# Inverse Monte Carlo for O on the Ru basal plane: what is the Newton step, and are the pair energies unique?

## Question

I want to extract three pair interactions from a pair correlation function, for oxygen on the basal plane of ruthenium, treated as a classical lattice gas. My model rests on these assumptions:

- The adsorption sites are equivalent and form a triangular lattice, with basis vectors of length $d$ at $60^\circ$. A site holds at most one atom.
- The cell has $5\times5$ sites and periodic boundaries. It holds $N=3$ atoms, a coverage of $3/25$, in canonical equilibrium at $T$ = 400 K.
- The energy is $U=\sum_a u_aS_a$, where $S_a$ is the number of pairs in neighbour shell $a$, each pair counted once. The $u_a$ are finite, and positive values are repulsive. I set $u_4=0$, which leaves three unknowns.

With displacements $(m,n)$ taken modulo 5, the 24 sites around an atom fall into four shells of six. Random placement puts $3\cdot6/24=3/4$ pairs into each shell on average, so I define $g_a=\langle S_a\rangle/(3/4)$. My targets $g_a^*$ are made-up data for this model:

| Shell $a$ | Displacements | Distance | $g_a^*$ |
|---|---|---|---|
| 1 | $\pm(1,0),\ \pm(0,1),\ \pm(1,-1)$ | $d$ | 0.20 |
| 2 | $\pm(1,1),\ \pm(2,-1),\ \pm(1,-2)$ | $\sqrt3\,d$ | 0.75 |
| 3 | $\pm(2,0),\ \pm(0,2),\ \pm(2,-2)$ | $2d$ | 2.25 |
| 4 | $\pm(2,1),\ \pm(1,2),\ \pm(2,2)$ | $\sqrt7\,d$ | 0.80 |

1. How do the mean pair counts respond to the energies, and what update follows?
2. Could a different set of energies give the same $g_a$?
3. What are $u_1,u_2,u_3$? Since $g_2^*<g_4^*$, must second neighbours repel?
4. If the targets are means over $M$ = 10000 independent configurations, what are the standard errors of the energies?

## Answer

The response matrix is $-\beta$ times the covariance matrix of the pair counts, where $\beta=1/k_BT$. The same covariance gives the Newton step, the uniqueness proof and the error bars. Every number below belongs to the assumed model, not to the real surface.

The thermal energy is $k_BT$ = 34.47 meV. I use the dimensionless energies $v_a=\beta u_a$. The target counts $S_a^*=\tfrac34g_a^*$ are

$$S^*=(0.1500,\ 0.5625,\ 1.6875,\ 0.6000).$$

They add up to 3, as they must, because every configuration obeys the sum rule

$$\sum_{a=1}^4S_a=\frac{N(N-1)}{2}=3.$$

### 1. Response matrix and Newton step

For now let all four energies vary. The partition function and the mean counts are sums over configurations:

$$Z=\sum_{\text{conf}}e^{-v\cdot S},\qquad \langle S_a\rangle=\frac1Z\sum_{\text{conf}}S_a\,e^{-v\cdot S}=-\frac{\partial\ln Z}{\partial v_a}.$$

Differentiate $\langle S_a\rangle$ with respect to $v_b$. The exponential brings down $-S_b$ and contributes $-\langle S_aS_b\rangle$. The factor $1/Z$ contributes $+\langle S_a\rangle\langle S_b\rangle$. Since $\partial/\partial u_b=\beta\,\partial/\partial v_b$,

$$\boxed{\frac{\partial\langle S_a\rangle}{\partial u_b}=-\beta\,C_{ab},\qquad C_{ab}=\langle S_aS_b\rangle-\langle S_a\rangle\langle S_b\rangle.}\tag{1}$$

The covariance $C$ is dimensionless, so the response has the unit of inverse energy.

Newton's method chooses $\delta u$ so that the linearised counts hit the target:

$$\langle S_a\rangle-\beta\sum_bC_{ab}\,\delta u_b=S_a^*.$$

By the sum rule, the fourth of these equations follows from the other three. With $u_4$ held at zero, let $\tilde C$ be the $3\times3$ block of $C$ for shells 1 to 3. Then, for three-component vectors,

$$\boxed{\delta u=k_BT\;\tilde C^{-1}\big(\langle S\rangle-S^*\big).}\tag{2}$$

This is the inverse Monte Carlo update, with $\langle S\rangle$ and $\tilde C$ evaluated at the current energies. Section 3 shows that the inverse exists.

### 2. The averages for this cell

I evaluate the averages by summing over all configurations, so the iteration carries no sampling noise. Write $x_a=e^{-v_a}$ for the Boltzmann factor of one pair.

Put the first atom at $(0,0)$ and the second at $(1,0)$. Let $n_{ab}$ be the number of sites that lie in shell $a$ of the first atom and in shell $b$ of the second. Subtracting $(1,0)$ from each displacement in the question's table sorts the 23 free sites as follows:

| $n_{ab}$ | $b=1$ | $b=2$ | $b=3$ | $b=4$ |
|---|---|---|---|---|
| $a=1$ | 2 | 2 | 1 | 0 |
| $a=2$ | 2 | 0 | 2 | 2 |
| $a=3$ | 1 | 2 | 1 | 2 |
| $a=4$ | 0 | 2 | 2 | 2 |

For example, $n_{11}=2$ comes from the sites $(0,1)$ and $(1,-1)$. The summed weight of the third atom, given a pair in shell 1, is therefore

$$y_1=\sum_{a,b}n_{ab}\,x_ax_b.$$

Rotation by $60^\circ$ shows that all six orientations of the pair give the same $y_1$.

The linear map $(m,n)\to(m-n,\ m+2n)$ is invertible modulo 5 and permutes the shells as $1\to2\to3\to4\to1$. The weights $y_2,y_3,y_4$ for a pair in the other shells thus follow from $y_1$ by advancing the indices of the $x_a$ cyclically.

There are 25 sites for the first atom, six sites per shell for the second, and $3!$ labellings of each configuration. Hence $Z=25z$ with $z=\sum_ax_ay_a$, or

$$\begin{aligned}z={}&2\,(x_1^3+x_2^3+x_3^3+x_4^3)\\&+6\,(x_1^2x_2+x_2^2x_3+x_3^2x_4+x_4^2x_1)\\&+3\,(x_1^2x_3+x_3^2x_1+x_2^2x_4+x_4^2x_2)\\&+12\,(x_1x_2x_3+x_1x_2x_4+x_1x_3x_4+x_2x_3x_4).\end{aligned}\tag{3}$$

The coefficients add up to 92, and $25\cdot92=\binom{25}{3}$ is the number of configurations.

In each monomial the exponent of $x_a$ is the count $S_a$. The operator $D_a=x_a\,\partial/\partial x_a$ multiplies a monomial by that exponent, so

$$\langle S_a\rangle=\frac{D_az}{z},\qquad\langle S_aS_b\rangle=\frac{D_aD_bz}{z}.\tag{4}$$

Without interactions all $x_a=1$. Then (4) gives $\langle S_a\rangle=3/4$, $\langle S_a^2\rangle=99/92$ and $\langle S_aS_b\rangle=36/92$ for $a\ne b$, so that

$$C_{ab}=\frac{63}{92}\left(\delta_{ab}-\frac14\right).$$

This matrix has one zero eigenvalue, with eigenvector $(1,1,1,1)$, and three positive ones.

### 3. Uniqueness and existence

**The null space of $C$.** For any real vector $\Delta$ and any finite energies,

$$\Delta^{\mathsf T}C\,\Delta=\Big\langle\big(\Delta\cdot S-\langle\Delta\cdot S\rangle\big)^2\Big\rangle\ge0.$$

Every configuration has positive probability, so this variance vanishes precisely when $\Delta\cdot S$ has the same value in all configurations.

The first line of (3) shows that for each shell there are configurations with all three pairs in that shell. For these, $\Delta\cdot S=3\Delta_a$. A constant $\Delta\cdot S$ therefore requires $\Delta_1=\Delta_2=\Delta_3=\Delta_4$, and by the sum rule this condition is also sufficient.

The full matrix $C$ is thus positive semidefinite, with the single null direction $(1,1,1,1)$. Adding a constant $c$ to every $u_a$ adds $3c$ to $U$ and changes no probability. No nonzero vector with $\Delta_4=0$ lies along this direction, so $\tilde C$ is positive definite and (2) is well defined.

**Henderson's theorem from the Gibbs–Bogoliubov inequality.** Take two sets of energies, $v$ and $v'=v+\Delta$, in the same cell at the same $N$ and $T$. Jensen's inequality gives

$$\frac{Z'}{Z}=\big\langle e^{-\Delta\cdot S}\big\rangle_v\ge e^{-\Delta\cdot\langle S\rangle_v},$$

with equality precisely when $\Delta\cdot S$ is constant. In terms of $F=-k_BT\ln Z$ this is the Gibbs–Bogoliubov inequality, $F'\le F+\langle U'-U\rangle_v$. Taking logarithms, and then exchanging the two systems, gives two non-negative gaps:

$$G=\ln\frac{Z'}{Z}+\Delta\cdot\langle S\rangle_v\ge0,\qquad G'=\ln\frac{Z}{Z'}-\Delta\cdot\langle S\rangle_{v'}\ge0.$$

Their sum is

$$G+G'=\Delta\cdot\big(\langle S\rangle_v-\langle S\rangle_{v'}\big).$$

If both systems have the same $g_a$, the right side is zero and both gaps vanish. Then $\Delta\cdot S$ is constant, and all $\Delta_a$ are equal. **At given temperature and coverage, the $g_a$ fix the pair energies up to one additive constant.** The convention $u_4=0$ removes that constant.

**The same statement from the covariance.** Integrate (1) along the straight path $v+t\Delta$ and take the scalar product with $\Delta$:

$$G+G'=\int_0^1\Delta^{\mathsf T}\,C(v+t\Delta)\,\Delta\;dt.\tag{5}$$

Unless all $\Delta_a$ are equal, the integrand is positive along the whole path, and the mean counts at the two ends differ. The two proofs therefore establish the positivity of one and the same quantity.

**Existence.** Consider $\Phi(v)=\ln z+v\cdot S^*$. Its gradient is $S^*-\langle S\rangle$ and its Hessian is $C$, so (2) is Newton's method for minimising a convex function.

Let $v_{\min}$ be the smallest of the four $v_a$. Equation (3) gives $z\ge2e^{-3v_{\min}}$, and with $\sum_aS_a^*=3$,

$$\Phi\ge\ln2+\sum_{a=1}^4S_a^*\,(v_a-v_{\min}).$$

All four targets are positive, so at $v_4=0$ this bound grows without limit as $|v|\to\infty$. Hence $\Phi$ has a minimum at finite energies, where $\langle S\rangle=S^*$. Your problem has one solution, and no second one.

### 4. The numbers

Start from the potential of mean force, measured from shell 4:

$$w_a=-k_BT\ln\frac{g_a^*}{g_4^*}.$$

This choice means $x_a=g_a^*/g_4^*$, that is $x_1$ = 0.2500, $x_2$ = 0.9375, $x_3$ = 2.8125 and $x_4=1$. Equations (3) and (4) give $z$ = 175.03 and

$$\langle S\rangle=\begin{pmatrix} 0.1625\\ 0.4880\\ 1.7347 \end{pmatrix},\qquad\langle S\rangle-S^*=\begin{pmatrix} 0.0125\\ -0.0745\\ 0.0472 \end{pmatrix},$$

$$\tilde C=\begin{pmatrix} 0.1472 & -0.0140 & -0.1147\\ -0.0140 & 0.5060 & -0.4510\\ -0.1147 & -0.4510 & 0.8610 \end{pmatrix}.$$

The first step (2) is

$$\delta u=34.47\ \text{meV}\times\begin{pmatrix} 0.0458\\ -0.1721\\ -0.0293 \end{pmatrix}=\begin{pmatrix} 1.58\\ -5.93\\ -1.01 \end{pmatrix}\text{meV}.$$

Shell 3 has too many pairs, yet the step lowers $u_3$. The off-diagonal elements cause this: because $C_{23}<0$, lowering $u_2$ draws pairs out of shell 3, and to linear order it removes more than the excess.

Now repeat the step, recomputing $\langle S\rangle$ and $\tilde C$ each time. The residual $r$ is the Euclidean length of $\langle S\rangle-S^*$ over shells 1 to 3.

| Steps taken | $u_1$ (meV) | $u_2$ (meV) | $u_3$ (meV) | $r$ |
|---|---|---|---|---|
| 0 | 47.785 | 2.225 | -35.644 | 0.089 |
| 1 | 49.363 | -3.709 | -36.653 | 0.0073 |
| 2 | 49.467 | -3.310 | -36.590 | 3.0 × 10⁻⁵ |
| 3 | 49.467 | -3.308 | -36.589 | 6.6 × 10⁻¹⁰ |

I take the last row as the solution. There the eigenvalues of $\tilde C$ are 0.0852, 0.251 and 1.25, all positive as section 3 requires.

To check (5), let $v=0$ and let $v'$ be the solution. The gaps are $G$ = 0.9749 and $G'$ = 0.8634, with sum 1.8382. Numerical integration of the covariance along the path gives 1.8382.

**Second neighbours attract, although $g_2^*<g_4^*$.** Each of the three pairs lies in shell $a$ with probability $x_ay_a/z$. Therefore $g_a=4x_ay_a/z$, and at the solution

$$w_a=u_a-k_BT\ln\frac{y_a}{y_4}.$$

The second term is the contribution of the third atom. Here $y_2/y_4$ = 0.852: the third atom has less statistical weight around a pair in shell 2 than around a pair in shell 4. This adds 5.53 meV to the direct energy $u_2$ = -3.31 meV and produces the positive value $w_2$ = 2.22 meV.

The potential of mean force $w_2=-k_BT\ln(g_2/g_4)$ of the model is plotted against $u_2$ at $T$ = 400 K, with $u_1$ = 49.5 meV, $u_3$ = -36.6 meV and $u_4=0$ held fixed. The third atom lifts the curve above the line $w_2=u_2$ throughout the range shown, so a weak attraction still gives $w_2>0$, that is $g_2<g_4$. The exact curve reaches the target at $u_2$ = -3.31 meV, whereas the line reaches it at a positive $u_2$ and would suggest a repulsion.

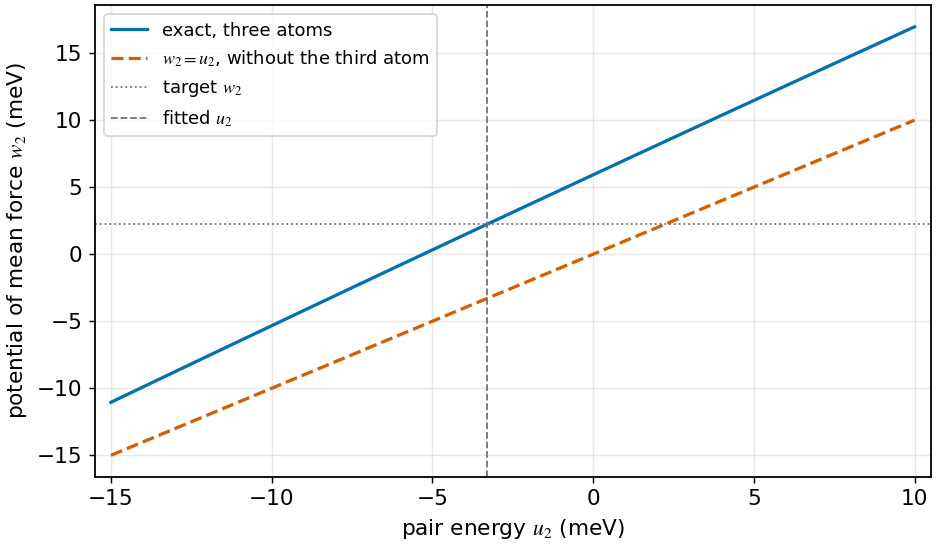

### 5. Standard errors

Assume that the $M$ configurations are drawn independently from the model's equilibrium distribution. The error $\delta S^*$ of their mean counts then has covariance $\tilde C/M$, with $\tilde C$ estimated at the solution.

To first order in this error, (1) gives a shift $\delta u=-k_BT\,\tilde C^{-1}\delta S^*$ of the fitted energies. Their covariance is

$$\operatorname{Cov}(u)=(k_BT)^2\,\tilde C^{-1}\,\frac{\tilde C}{M}\,\tilde C^{-1}=\frac{(k_BT)^2}{M}\,\tilde C^{-1}.$$

The diagonal elements of $\tilde C^{-1}$ are 9.48, 4.09 and 2.95. With the standard errors $\sigma_a=k_BT\sqrt{(\tilde C^{-1})_{aa}/M}$, the pair energies of the model are

$$\boxed{\begin{aligned}u_1&=( 49.5 \pm 1.1 )\ \text{meV},\\ u_2&=( -3.3 \pm 0.7 )\ \text{meV},\\ u_3&=( -36.6 \pm 0.6 )\ \text{meV}.\end{aligned}}$$

First neighbours repel, while second and third neighbours attract. The weakest of the three energies, $u_2$, lies more than three standard errors below zero.